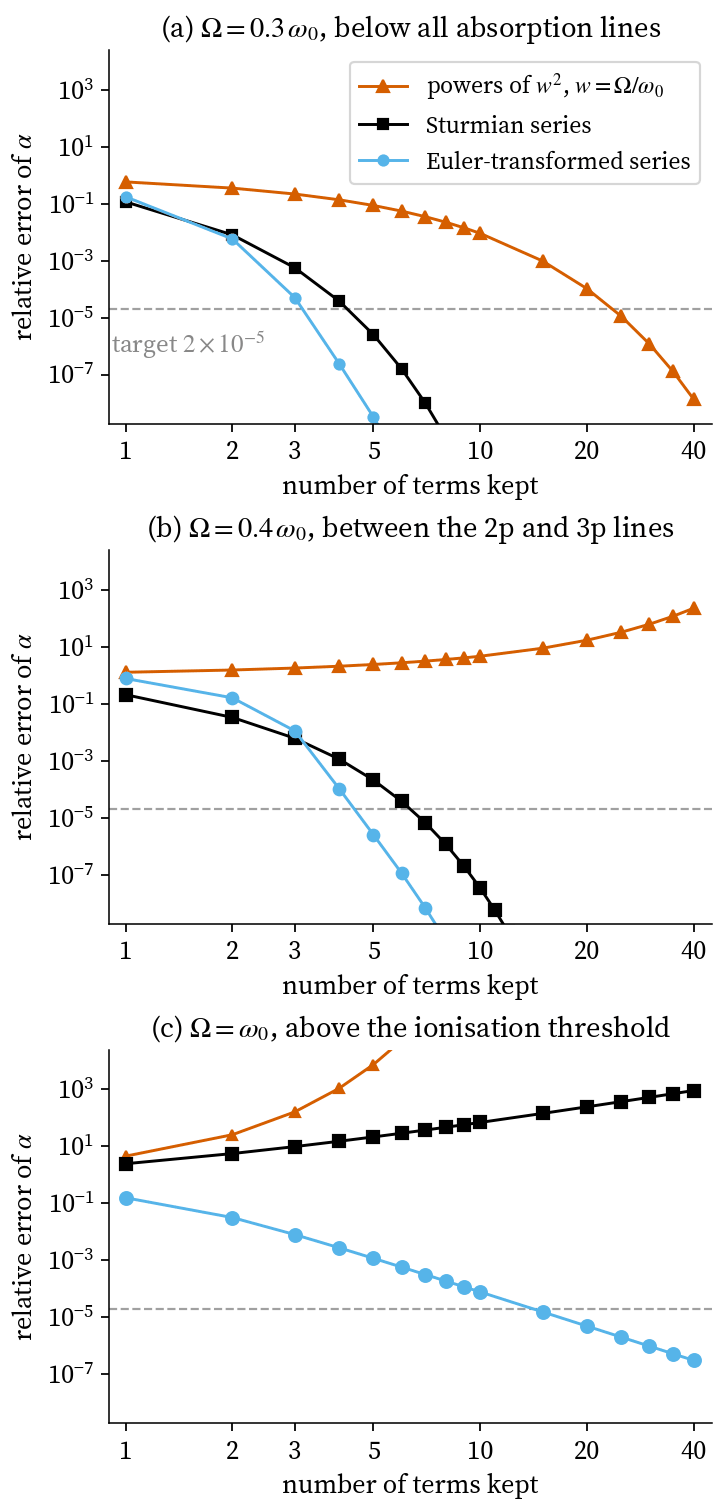

Suppose a program must give the polarisability $\alpha$ of ground-state hydrogen at all three driving frequencies $\Omega$, with a truncation error below the dashed line. The model is non-relativistic and undamped, and $\omega_0$ is the atomic unit of frequency. For each series, read the first marker below the line:

| Terms needed | (a) | (b) | (c) |
|---|---:|---:|---:|
| Powers of $w^2$ | 25 | never | never |
| Sturmian | 5 | 7 | never |
| Euler-transformed | 4 | 5 | $N$: read it in (c) |

Only the last row has an entry in every column, so it decides the method. Its largest entry, $N$, sets the number of terms.

The price of a tighter target differs between the columns. In (b), going from 5 to 7 terms lowers the light blue error by more than two decades. In (c), it takes the step from 10 to 40 terms to lower it from about $8\times10^{-5}$ to $3\times10^{-7}$, a factor of roughly 270. Since $4^4=256$, the error there falls nearly as the inverse fourth power of the number of terms.

This power has a source. At $\Omega=\omega_0$, the slowly converging part of the sum is a series in $x=-1$, so powers of $x$ give no damping, only alternating signs. The coefficients alone must shrink the terms. In the Euler-transformed series they fall as $k^{-4}$, with $k$ the term index; in the Sturmian series they grow as $k^2$, hence the rising black curve.

A target 100 times stricter therefore needs about $100^{1/4}\approx3.2$ times as many terms in (c). Choose $3.2N$ for benchmarking code, but $N$ for describing the atom: even in the static limit, the omitted relativistic corrections are about $(1/137)^2\approx5\times10^{-5}$ of $\alpha$, already above the dashed line. Test the setting again at other frequencies, especially close to the ionisation threshold.